## Coulomb-limit error of Gauss–Mehler scattering quadrature

### Premises and conventions

Two point charges of equal sign collide elastically under non-relativistic mechanics. Their interaction is the unscreened repulsion $V(r)=A/r$ with $A>0$. The target is initially at rest. The kinetic energy of relative motion at infinite separation is $E>0$, the impact parameter is $b>0$, and $\theta$ is the scattering angle in the centre-of-mass frame, in radians. The distance of closest approach is $r_0$, and

$$
d=\frac{A}{E},\qquad s=\frac{b}{r_0}.
$$

The integer $m$ counts the quadrature nodes on the half interval $0<u<1$, where $u=r_0/r$. Thus $u=0$ is infinite separation and $u=1$ is closest approach. The computed angle is $\theta_m$, and a positive difference $\theta-\theta_m$ means that the rule underestimates the angle.

### The scattering integral

Let $v$ be the relative speed at infinite separation and $\psi$ the polar angle of the orbit. Conservation of angular momentum and energy gives

$$
\dot\psi=\frac{vb}{r^2},\qquad
\dot r^2=v^2\left(1-\frac{V(r)}{E}-\frac{b^2}{r^2}\right).
$$

The orbit is symmetric about the point of closest approach, so the polar angle swept in the whole collision is twice that swept on the outgoing branch. The deflection is $\pi$ minus this angle:

$$
\theta=\pi-2b\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-V(r)/E-b^2/r^2}} .
$$

With $u=r_0/r$ one has $dr/r^2=-du/r_0$, hence

$$
\theta=\pi-2s\int_0^1\frac{du}{\sqrt{1-V(r_0/u)/E-s^2u^2}} .
$$

Extracting the weight $1/\sqrt{1-u^2}$ defines the function that the quadrature samples:

$$
\theta=\pi-2s\int_0^1\frac{g(u)}{\sqrt{1-u^2}}\,du,\qquad
g(u)=\sqrt{\frac{1-u^2}{1-V(r_0/u)/E-s^2u^2}} . \tag{1}
$$

### The half-interval rule

The Gauss–Chebyshev rule with $2m$ nodes on $[-1,1]$ reads

$$
\int_{-1}^{1}\frac{G(x)}{\sqrt{1-x^2}}\,dx\approx
\frac{\pi}{2m}\sum_{k=1}^{2m}G(x_k),\qquad
x_k=\cos\frac{(2k-1)\pi}{4m}.
$$

Apply it to the even extension $G(x)=g(|x|)$. Since $x_{2m+1-k}=-x_k$, the nodes form pairs with equal values of $G$. Half of the integral and half of the sum therefore give

$$
\int_0^1\frac{g(u)}{\sqrt{1-u^2}}\,du\approx\frac{\pi}{2m}\sum_{k=1}^{m}g(x_k),
\qquad
\theta_m=\pi-\frac{\pi s}{m}\sum_{k=1}^{m}g(x_k). \tag{2}
$$

Now set $u=\cos\varphi$ and $f(\varphi)=g(\cos\varphi)$. The integral becomes

$$
I=\int_0^{\pi/2}f(\varphi)\,d\varphi .
$$

The nodes become $\varphi_k=(k-\tfrac12)h$ with $h=\pi/(2m)$. The sum in (2), including its prefactor, is

$$
M=h\sum_{k=1}^{m}f(\varphi_k),
$$

which is the midpoint rule for $I$. Equations (1) and (2) then give

$$
\theta-\theta_m=2s\,(M-I). \tag{3}
$$

### The Coulomb integrand

For $V=A/r$, the potential term is $V(r_0/u)/E=(d/r_0)u$. The radial velocity vanishes at $u=1$, so

$$
1-\frac{d}{r_0}-s^2=0,\qquad \frac{d}{r_0}=1-s^2. \tag{4}
$$

Because $d>0$, this implies $0<s<1$. The radicand factorises:

$$
1-(1-s^2)u-s^2u^2=(1-u)(1+s^2u).
$$

The factor $1-u$ cancels against $1-u^2=(1-u)(1+u)$, leaving

$$
g(u)=\sqrt{\frac{1+u}{1+s^2u}} . \tag{5}
$$

Logarithmic differentiation gives

$$
\frac{g'(u)}{g(u)}=\frac12\left(\frac{1}{1+u}-\frac{s^2}{1+s^2u}\right),
\qquad g(0)=1,\qquad g'(0)=\frac{1-s^2}{2}. \tag{6}
$$

The even extension $G(x)=g(|x|)$ has slope $+g'(0)$ just to the right of $x=0$ and $-g'(0)$ just to the left. Its slope jumps by

$$
J=2g'(0)=1-s^2=\frac{d}{r_0}>0 .
$$

This is a kink at infinite separation. It originates in the Coulomb term $(d/r_0)u$, since the other $u$-dependent terms in (1) are quadratic in $u$.

### The midpoint error

On $0\le\varphi\le\pi/2$ and $0\le s\le1$, the quotient under the root in (5) is positive. Hence $f$ has continuous derivatives of every order there, and a constant $B$ independent of $s$ bounds $|f''''|$.

Expand $f$ about the midpoint of cell $k$, with $t=\varphi-\varphi_k$. Odd powers of $t$ integrate to zero over $-h/2<t<h/2$, and

$$
\int_{-h/2}^{h/2}\frac{t^2}{2}\,dt=\frac{h^3}{24},\qquad
\int_{-h/2}^{h/2}\frac{t^4}{24}\,dt=\frac{h^5}{1920}.
$$

Taylor's theorem therefore gives

$$
\int_{\text{cell }k}f\,d\varphi=hf(\varphi_k)+\frac{h^3}{24}f''(\varphi_k)+\rho_k,
\qquad |\rho_k|\le\frac{Bh^5}{1920}. \tag{7}
$$

The same expansion of $f''$, stopped at second order, gives

$$
\int_{\text{cell }k}f''\,d\varphi=hf''(\varphi_k)+\sigma_k,
\qquad |\sigma_k|\le\frac{Bh^3}{24}. \tag{8}
$$

Sum (7) over all cells and use (8) to replace $hf''(\varphi_k)$:

$$
I-M=\frac{h^2}{24}\left[f'\!\left(\frac{\pi}{2}\right)-f'(0)\right]+\mathcal R,
\qquad
\mathcal R=\sum_{k=1}^m\rho_k-\frac{h^2}{24}\sum_{k=1}^m\sigma_k .
$$

Since $mh=\pi/2$, the remainder obeys

$$
|\mathcal R|\le\frac{\pi B h^4}{2}\left(\frac1{1920}+\frac1{576}\right)
=\frac{13\pi B h^4}{11520}. \tag{9}
$$

The endpoint derivatives follow from $f'(\varphi)=-\sin\varphi\,g'(\cos\varphi)$:

$$
f'(0)=0,\qquad f'\!\left(\frac{\pi}{2}\right)=-g'(0).
$$

Closest approach, $\varphi=0$, contributes nothing at order $h^2$. Infinite separation, $\varphi=\pi/2$, contributes the whole term:

$$
M-I=\frac{h^2}{24}g'(0)-\mathcal R=\frac{h^2J}{48}-\mathcal R. \tag{10}
$$

The leading error is thus proportional to the slope jump $J$.

### Result

Insert (10) and (6) into (3), with $h=\pi/(2m)$:

$$
\theta-\theta_m
=2s\,\frac{\pi^2}{96m^2}\,\frac{1-s^2}{2}-2s\mathcal R .
$$

By (9), the last term is of order $m^{-4}$. Restoring $s=b/r_0$ gives

$$
\boxed{\;
\theta-\theta_m=\frac{\pi^2 b}{96\,r_0m^2}\left(1-\frac{b^2}{r_0^2}\right)+O(m^{-4})
\;} \tag{11}
$$

For fixed $b>0$ the leading term is positive, so the rule underestimates the angle once $m$ is large enough. By (4), the leading term also equals $\pi^2bd/(96r_0^2m^2)$. Adding it to $\theta_m$ yields a corrected angle whose error is of order $m^{-4}$.

### Dependence on the scattering angle

The Coulomb integral can be evaluated in closed form. Put $w=\sqrt{(1-u)/(1+s^2u)}$, so that

$$
u=\frac{1-w^2}{1+s^2w^2},\qquad
\frac{du}{\sqrt{(1-u)(1+s^2u)}}=-\frac{2\,dw}{1+s^2w^2}.
$$

As $u$ runs from 0 to 1, $w$ runs from 1 to 0. Therefore

$$
I=2\int_0^1\frac{dw}{1+s^2w^2}=\frac{2\arctan s}{s},\qquad
\theta=\pi-4\arctan s. \tag{12}
$$

Taking the tangent of $\theta/2=\pi/2-2\arctan s$ and using (4) gives the Rutherford relation

$$
\tan\frac{\theta}{2}=\frac{1-s^2}{2s}=\frac{d}{2b}.
$$

At fixed $m$, the leading term in (11) varies as $s(1-s^2)$. Its derivative $1-3s^2$ changes from positive to negative at $s=1/\sqrt3$, which is the maximum. Equation (12) places it at $\theta=\pi/3$, where the leading error is $\pi^2/(144\sqrt3\,m^2)$.

For $s\to1$, both $1-s^2$ and $\theta$ approach $2(1-s)$. The leading error divided by $\theta$ then tends to $\pi^2/(96m^2)$. For $s\to0$, the angle tends to $\pi$ and the leading error tends to zero.

$m^2(\theta-\theta_m)$, the error with its leading dependence on $m$ removed, is plotted against $\theta$ for the Coulomb potential with $m=1$ and $m=2$, together with the leading term of (11). The leading term peaks at the marked angle $\theta=\pi/3$ and vanishes at both ends of the range. Around this peak the curve for $m=1$ lies visibly below the leading term, while that for $m=2$ is already close to it.

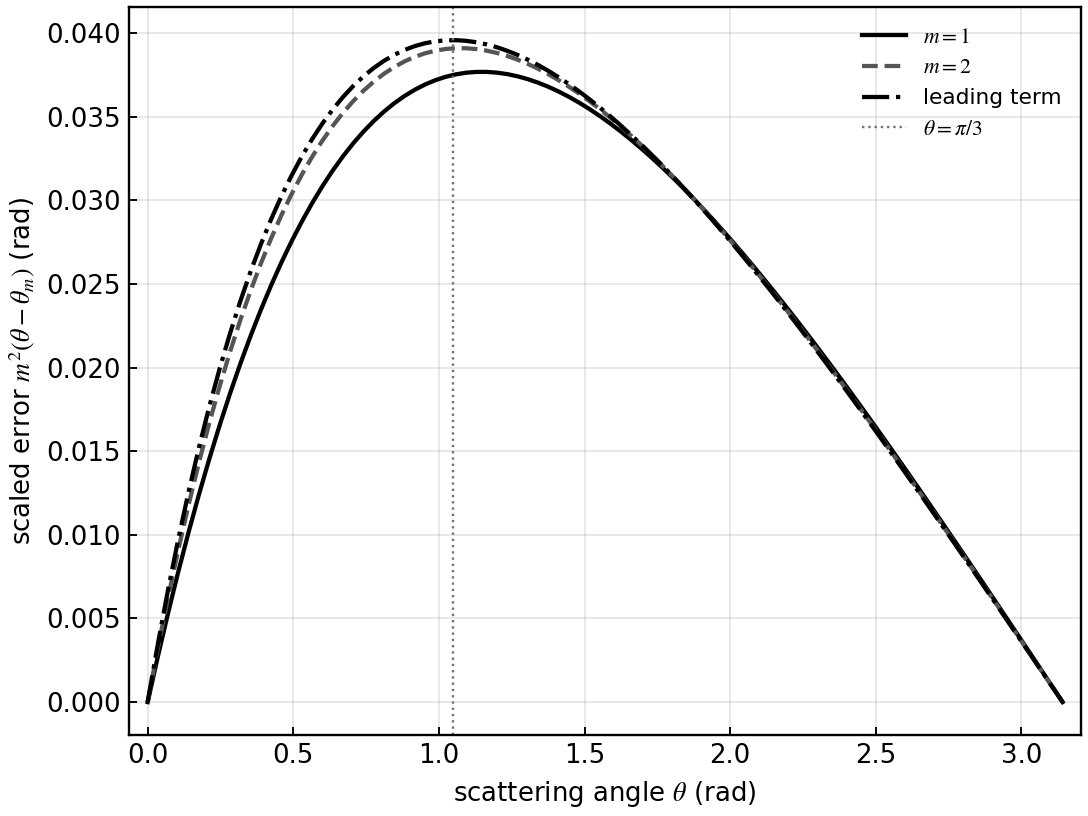

### Energy transferred in one collision

For masses $M_1$ of the projectile and $M_2$ of the target, and laboratory energy $E_0$, elastic two-body kinematics gives

$$
T=T_{\max}\sin^2\frac{\theta}{2},\qquad
T_{\max}=\frac{4M_1M_2}{(M_1+M_2)^2}E_0 .
$$

Let $T_m$ be the transfer computed from $\theta_m$. Since $dT/d\theta=\tfrac12T_{\max}\sin\theta$ and $(\theta-\theta_m)^2$ is of order $m^{-4}$,

$$
T-T_m=\frac{T_{\max}\sin\theta}{2}\,
\frac{\pi^2s(1-s^2)}{96m^2}+O(m^{-4}). \tag{13}
$$

### Numerical illustration: H on Si

Model the collision of hydrogen with a silicon atom as that of two bare point charges with $Z_1=1$ and $Z_2=14$. The masses are 1.008 amu and 28.085 amu, the laboratory energy is 10⁶ eV, and the impact parameter is 2 × 10⁻⁵ nm. The energy of relative motion and the Coulomb length are

$$
E=\frac{M_2}{M_1+M_2}E_0,\qquad
d=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0E},
$$

where $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity. They evaluate to $E=$ 9.654 × 10⁵ eV and $d=$ 2.088 × 10⁻⁵ nm, so the chosen $b$ is smaller than $d$.

The positive root of $r_0^2-dr_0-b^2=0$ is

$$
r_0=\frac{d+\sqrt{d^2+4b^2}}{2}.
$$

This gives $r_0=$ 3.300 × 10⁻⁵ nm and $s=$ 0.6060. The Rutherford relation gives $\theta=$ 0.96230 rad. The table compares the difference between this angle and the sum (2) with the leading term of (11).

| Nodes $m$ | $\theta-\theta_m$ (rad) | Leading term (rad) |
|---:|---:|---:|
| 4 | 0.0024549 | 0.0024639 |
| 8 | 6.1541 × 10⁻⁴ | 6.1597 × 10⁻⁴ |
| 16 | 1.5396 × 10⁻⁴ | 1.5399 × 10⁻⁴ |

Between $m=4$ and $m=8$, the error itself falls by a factor of 3.989. The error left after adding the leading term to $\theta_m$ falls by a factor of 16.10. These factors reflect the orders $m^{-2}$ and $m^{-4}$.

For $m=8$, the maximum transfer is $T_{\max}=$ 1.338 × 10⁵ eV, and the rule underestimates the energy transferred in this collision by 33.8 eV. The leading term of (13) gives 33.8 eV.